Appendix A. The four-thirds law for the tail of boundary diffusion, and a wrong use of it near w = 1

A.1 Model and worked case

A multicrystalline silicon wafer for solar cells is represented by the half-space y > 0, crossed by plane grain boundaries that are normal to the surface and a distance d apart. Each boundary is a slab of width δ, in which boron has the diffusivity Db and a concentration that is uniform across the width. In the grains the diffusivity is D and the concentration is c(x, y, t), with x measured from the face of the nearest slab. Write cb(y, t) = c(0, y, t). Local equilibrium makes the concentration inside the slab s·cb, where s is the segregation factor. D, Db and s are constants. The solid contains no boron at t = 0, and from then on the surface is held at c = c₀.

Fick's law in the grain and the boron balance of a slab that leaks through both faces read

∂c/∂t = D (∂²c/∂x² + ∂²c/∂y²),   (A1)

sδ ∂cb/∂t = P ∂²cb/∂y² + 2D ∂c/∂x at x = 0,   (A2)

where P = sδDb is the triple product. An anneal of duration t defines a lattice length ℓ, a boundary length L and a reduced depth w:

ℓ = √(Dt),   L = [P/(2√(D/t))]^(1/2),   w = y/L = y [2√(D/t)/(sδDb)]^(1/2).   (A3)

Measure x in units of ℓ, y in units of L and time in units of the anneal time. The term ∂²c/∂y² in (A1) then carries the coefficient 1/β, with β = (L/ℓ)². The storage term on the left of (A2) carries α = sδ/(2ℓ). The other terms have coefficients of unit magnitude. We assume α ≪ 1 and ℓ ≪ d, which is Harrison's B regime, and also β ≫ 1 and y ≫ ℓ, so that direct lattice diffusion from the surface is left out. Dropping the two small terms gives the reduced model

∂c/∂t = D ∂²c/∂x²,   P ∂²cb/∂y² = −2D ∂c/∂x at x = 0,   (A4)

with cb(0, t) = c₀ and with c vanishing at large x and at large y. All limits of large w below are taken within this model.

The depth profile is the boron content of the grains averaged over a plane of constant y:

C(y, t) = (2/d) ∫ c dx, with x from 0 to ∞.   (A5)

Its natural unit is C₀ = 2c₀ℓ/d. The four-thirds law, derived in Section A.5, states that

ln(C/C₀) ∼ −3λ as w → ∞,   λ = (w/4)^(4/3),   (A6)

where ∼ means that the ratio of the two sides tends to 1.

The worked case is a model boron diffusion lasting t = 3600 s. Its parameters are all assumed: D = 10⁻¹⁴ cm²/s, Db = 10⁻⁹ cm²/s, δ = 0.5 nm, s = 1, d = 100 μm and c₀ = 10²⁰ cm⁻³. The results therefore belong to the model and are not measured properties of silicon. These values give P = 5.00 × 10⁻¹⁷ cm³/s, ℓ = 60 nm, L = 1.22 μm, α = 0.0042 and β = 417.

Three synthetic readings, free of noise, are computed from the solution (A9) and (A10) of the reduced model:

y₁ = 0.6 μm:   C₁ = 8.318 × 10¹⁶ cm⁻³
y₂ = 1.2 μm:   C₂ = 5.029 × 10¹⁶ cm⁻³
y₃ = 1.8 μm:   C₃ = 2.994 × 10¹⁶ cm⁻³

The problem is to recover P from these readings when D and t are known. Denote the logarithmic decrements by Λ₁₃ = ln(C₁/C₃), and likewise Λ₁₂ and Λ₂₃. They do not depend on c₀ or d.

A.2 A wrong attempt

The calculation in this section is wrong, and so is its answer. Primes mark the quantities that it produces.

Step W1. The shallowest reading lies at y₁ = 10 ℓ. Direct lattice diffusion would supply c₀ erfc(y₁/2ℓ) there, a fraction 1.8 × 10⁻⁹ of C₁. The three readings therefore lie in the boundary tail.

Step W2. Since they lie in the tail, they are taken to obey the four-thirds law, with a constant that is independent of depth:

ln C = constant − 3 (y/4L′)^(4/3).

Step W3. Subtracting this relation at the two outer depths removes the constant:

Λ₁₃ = 3 [y₃^(4/3) − y₁^(4/3)]/(4L′)^(4/3),

L′ = (1/4) {3 [y₃^(4/3) − y₁^(4/3)]/Λ₁₃}^(3/4).

The readings give Λ₁₃ = 1.022, and hence L′ = 0.829 μm.

Step W4. Inverting the definition of L gives

P′ = 2L′² √(D/t) = 2.29 × 10⁻¹⁷ cm³/s.   (wrong)

A.3 The symptom

The error can be detected without knowing the true P. A constant triple product must come out the same from any pair of readings. Steps W3 and W4 applied to the shallow pair give P′ = 2.05 × 10⁻¹⁷ cm³/s, and applied to the deep pair they give P′ = 2.54 × 10⁻¹⁷ cm³/s. The supposed constant rises by 24 percent between adjacent intervals, although the readings contain no noise and come from a boundary with uniform properties.

No other choice of L′ removes the drift. Step W2 fixes the ratio of successive decrements from the depths alone:

Λ₂₃/Λ₁₂ = [y₃^(4/3) − y₂^(4/3)]/[y₂^(4/3) − y₁^(4/3)] = 1.19.

The readings give 1.03. The depths are equally spaced, so a straight line in a plot of ln C against y would give 1. The profile is thus much less curved than step W2 requires.

The attempt also contradicts its own premise. Its length L′ places the readings between w′ = 0.724 and w′ = 2.17. Even at the deepest reading this makes λ′ = 0.44, which is less than 1, whereas (A6) concerns the limit of large λ.

A.4 The faulty line

The fault is step W2. Step W1 is correct, and steps W3 and W4 are correct algebra applied to a false relation.

Step W2 confuses two conditions on the depth. The condition y ≫ ℓ separates the boundary tail from the lattice profile, and step W1 verifies it. The four-thirds law needs y ≫ L. Because L/ℓ = √β = 20.4, there is a wide range of depths that meets the first condition and fails the second. The three readings lie in that range, at w = 0.49, 0.98 and 1.47.

Moreover, (A6) permits additional terms in ln C that grow more slowly than λ, such as a multiple of ln λ. Step W2 absorbs all such terms into a constant. They depend on depth, so they survive the subtraction in step W3 and are misread as a smaller L.

A.5 The mended derivation

Solution at any w. Let c̃(x, y, p) be the Laplace transform of c with respect to time. The first of equations (A4), with zero initial concentration, gives c̃ = c̃b exp[−x√(p/D)]. The second then becomes

P ∂²c̃b/∂y² = 2√(Dp) c̃b.

Its decaying solution with the surface value c₀/p is

c̃b = (c₀/p) exp{−y [2√(Dp)/P]^(1/2)} = (c₀/p) exp[−w z^(1/4)],   z = pt.   (A7)

The integration over x in (A5) multiplies this by (2/d)√(D/p). Both inverse transforms therefore belong to the family

F(ν, w) = (1/2πi) ∫ z^(−ν) exp[z − w z^(1/4)] dz,   (A8)

taken upward along a vertical line to the right of the origin. Powers have their principal values, with the cut on the negative real axis. In this notation

cb = c₀ F(1, w),   C = C₀ F(3/2, w).   (A9)

In the cut plane the real part of z^(1/4) is positive, and e^z decays to the left. The line can therefore be bent into the parabola z = λ(1 + iu)², with u real. Since w λ^(1/4) = 4λ, this gives

F(ν, w) = [λ^(1−ν)/π] ∫ (1 + iu)^(−m) exp[λφ(u)] du,   (A10)

φ(u) = (1 + iu)² − 4(1 + iu)^(1/2),   m = 2ν − 1,

with u running from −∞ to ∞.

Alternatively, expand exp[−w z^(1/4)] in powers of w on a fixed contour of this shape and apply Hankel's integral for the reciprocal gamma function to each term:

F(ν, w) = Σ (−w)ⁿ/[n! Γ(ν − n/4)],   n = 0, 1, 2, …   (A11)

Terms at which the gamma function has a pole are zero. By the reflection formula, the magnitude of 1/Γ(ν − n/4) at large n is at most Γ(1 − ν + n/4)/π. Division by n! then makes the series converge for every w. For the depth profile it begins

F(3/2, w) = 2/√π − w/Γ(5/4) + w²/2 − w³/[6Γ(3/4)] + …

Differentiating (A8) gives ∂F(ν, w)/∂w = −F(ν − 1/4, w). The logarithmic slope of the profile is therefore

κ(w) = −∂ ln C/∂w = F(5/4, w)/F(3/2, w).   (A12)

As w → 0 it tends to Γ(3/2)/Γ(5/4) = 0.978, and at w = 1 it is 1.04. This slow variation accounts for the nearly straight profile found in Section A.3. The slope implied by step W2 is (w/4)^(1/3), which vanishes at w = 0 and is 0.630 at w = 1.

The solution conserves boron. Per unit length of its trace on the surface, a boundary takes in boron at the rate −P ∂cb/∂y = Pc₀/[LΓ(3/4)], evaluated at y = 0. Since L grows as t^(1/4), the total intake is Pc₀t/[LΓ(7/4)]. The amount stored in the adjacent grains is d times the integral of C over y, which is 2c₀ℓL/Γ(7/4). The two agree because Pt = 2ℓL².

Large w. The exponent z − w z^(1/4) is stationary where 1 = (w/4) z^(−3/4), that is, at z = λ. Its value there is λ − 4λ = −3λ. The parabola passes through this saddle at u = 0, and along it

Re φ = 1 − u² − 4 {[1 + √(1 + u²)]/2}^(1/2)

falls monotonically as |u| increases. For large λ the integral (A10) is thus governed by the neighbourhood of u = 0, where

φ = −3 − (3/2)u² + (i/4)u³ + (5/32)u⁴ + …,

(1 + iu)^(−m) = 1 − imu − m(m + 1)u²/2 + …

The quadratic term of φ supplies a Gaussian weight with integral √(2π/(3λ)) and moments ⟨u²⟩ = 1/(3λ), ⟨u⁴⟩ = 1/(3λ²) and ⟨u⁶⟩ = 5/(9λ³). Odd powers average to zero. The relative correction of order 1/λ is

−m(m + 1)⟨u²⟩/2 + (m/4 + 5/32) λ⟨u⁴⟩ − λ²⟨u⁶⟩/32 = −b/λ,

with b = m(2m + 1)/12 − 5/144. Hence

F(ν, w) = √(2/(3π)) λ^(1/2−ν) e^(−3λ) [1 − b/λ + O(1/λ²)].   (A13)

The coefficient b is 31/144 for ν = 1, 67/144 for ν = 5/4 and 115/144 for ν = 3/2. For the depth profile,

ln(C/C₀) = −3λ − ln λ + (1/2) ln(2/(3π)) − 115/(144λ) + O(1/λ²).   (A14)

Dividing by −3λ and letting w → ∞ proves (A6). By (A13), ln(cb/c₀) has the same leading term, −3(w/4)^(4/3), with a different prefactor. The ratio in (A12) becomes

κ = (w/4)^(1/3) [1 + 1/(3λ) + O(1/λ²)].   (A15)

Fisher's exponent. Fisher's approximation treats each depth as though cb had stood at its present value since t = 0. The grain profile is then cb erfc(x/2ℓ), and the two faces draw the flux 2Dcb/(ℓ√π). The second of equations (A4) becomes ∂²cb/∂w² = cb/√π, so that cb = c₀ exp[−w/π^(1/4)], and C has the same exponent. The logarithmic slope is then the constant 0.751. By (A15) the slope of the solution grows without bound, so the tail eventually falls below every simple exponential in w. Fisher's linear exponent is therefore not the asymptote.

The slope κ of the full solution stays near 1 at small depths and approaches the four-thirds slope (w/4)^(1/3) only at large w, while Fisher's constant lies below it throughout. The figure plots all three against the reduced depth w, which is their only parameter. The two points are the mean slopes LΛ₁₂/(y₂ − y₁) and LΛ₂₃/(y₃ − y₂) of the readings, placed at the midpoints of their intervals with L = 1.22 μm; they follow the full solution and lie far above the four-thirds law.

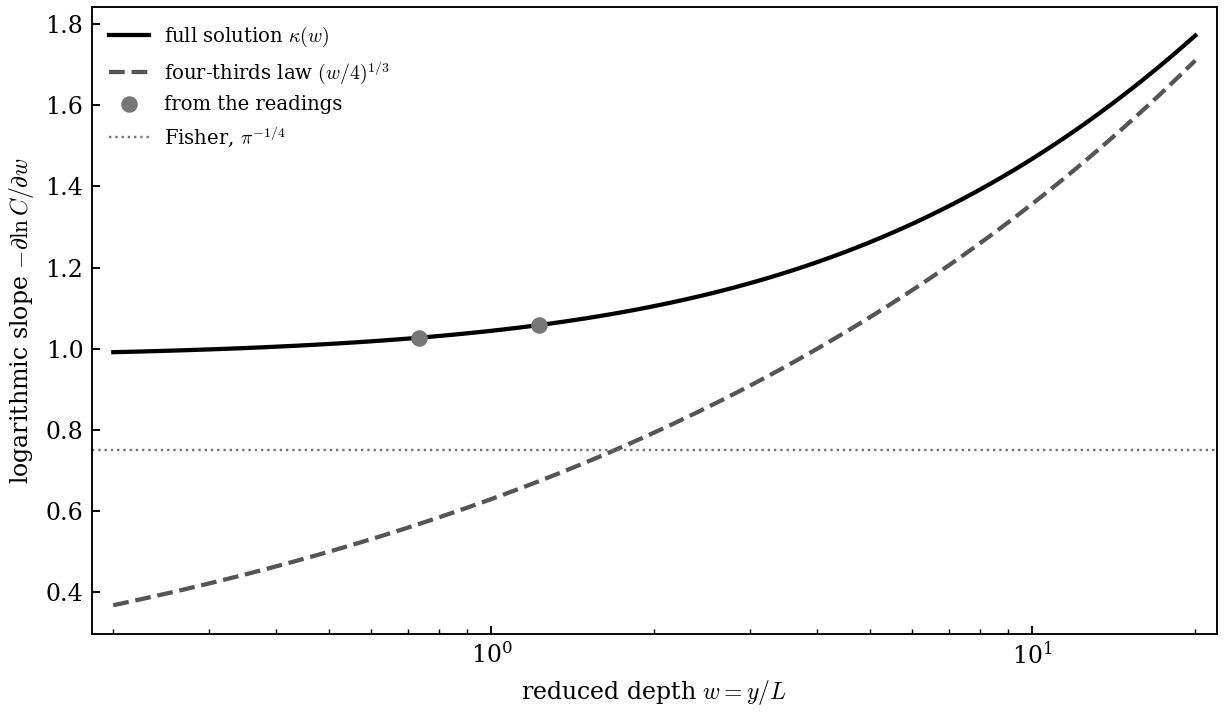

Why the expansion fails near w = 1. The Taylor series used for (A13) converge for |u| < 1, because of the branch point at u = i. The Gaussian has the standard deviation 1/√(3λ), which at w = 1 is 1.45 and exceeds that radius. The terms of (A14) are then not in descending order. Between y₁ and y₃ the retained term −3λ contributes 0.607 to the decrement, while the omitted term −ln λ contributes (4/3) ln(y₃/y₁) = 1.46, which is larger.

Restoring the prefactor does not repair the attempt. The decrement would then be 1.46 plus a positive term for every L, and this exceeds the observed Λ₁₃ = 1.022, so no positive P would fit. Adding the first correction does not repair it either. The factor 1 − 115/(144λ) is negative for w below 3.38, and it would assign negative concentrations to all three readings.

The mended line. Step W2 must be replaced by (A9), which holds at any w in the reduced model. The equation for L is then

Λ₁₃ = ln[F(3/2, y₁/L)/F(3/2, y₃/L)].   (A16)

Solving it with the series (A11) gives L = 1.22 μm and

P = 2L² √(D/t) = 5.00 × 10⁻¹⁷ cm³/s,

which is the value from which the readings were generated. The shallow pair gives 5.00 × 10⁻¹⁷ cm³/s and the deep pair gives 5.00 × 10⁻¹⁷ cm³/s. The drift has disappeared.

A.6 Size of the error

In the worked case P′/P = 0.458. The wrong attempt returns less than half of the triple product, an underestimate of 54 percent. With s and δ known, it gives a boundary diffusivity of 4.58 × 10⁻¹⁰ cm²/s in place of 10⁻⁹ cm²/s.

At fixed D and t, every depth of given concentration in (A9) scales as L, and so does the amount of boron in the tail. Predictions made with P′ are therefore too small by the factor L′/L = 0.677. For example, give the wafer an assumed uniform donor concentration of 10¹⁶ cm⁻³. The boron concentration beside a boundary equals this value where F(1, w) = 1.0 × 10⁻⁴, that is, at w = 8.25. Boron then outnumbers the donors along the boundary down to 10.1 μm. The same calculation with P′ gives 6.84 μm, which is short by 3.3 μm.

The error at any depth follows by shrinking the interval between the two readings to a point. The profile has the slope −∂ ln C/∂y = κ/L, and step W2 equates this to (y/4L′)^(1/3)/L′. Thus (L′/L)^(4/3) = (w/4)^(1/3)/κ. Since P is proportional to L²,

P′/P = (w/4)^(1/2)/κ(w)^(3/2).   (A17)

This ratio tends to zero as w → 0. For large w, (A15) turns it into 1 − 1/(2λ) + O(1/λ²).

The table is computed from (A10), (A12) and (A17). In it F stands for F(3/2, w), and F₀ is (A13) for ν = 3/2 with the square bracket replaced by 1.

w | λ | F | −3λ/ln F | F₀/F | κ | P′/P
0.5 | 0.0625 | 0.686 | 0.498 | 8.91 | 1.01 | 0.347
1 | 0.157 | 0.410 | 0.530 | 4.44 | 1.04 | 0.469
2 | 0.397 | 0.140 | 0.606 | 2.52 | 1.11 | 0.609
5 | 1.35 | 0.00399 | 0.731 | 1.51 | 1.26 | 0.789
10 | 3.39 | 4.23 × 10⁻⁶ | 0.823 | 1.22 | 1.47 | 0.889
20 | 8.55 | 3.58 × 10⁻¹³ | 0.895 | 1.09 | 1.77 | 0.949

The premises of the reduced model can be checked over this range with (A7). The storage term dropped from (A2) stands to the leakage term in the ratio α z^(1/2). The term dropped from (A1) stands to the time derivative in the ratio 1/(β z^(1/2)). At the saddle z = λ, the largest values of these ratios over the table are 0.012 and 0.0096, respectively. For a given small α, the premises of the four-thirds law thus amount to 1 ≪ λ ≪ 1/α², together with β ≫ 1 and ℓ ≪ d.

At w = 1 the four-thirds term supplies 53 percent of ln F, and the form with the prefactor overestimates the concentration by a factor of 4.4. At w = 10 the method of Section A.2 still underestimates P by 11 percent. In the worked case that point lies at a depth of 12.2 μm, where C has fallen to 5.1 × 10¹¹ cm⁻³, more than five orders of magnitude below the first reading.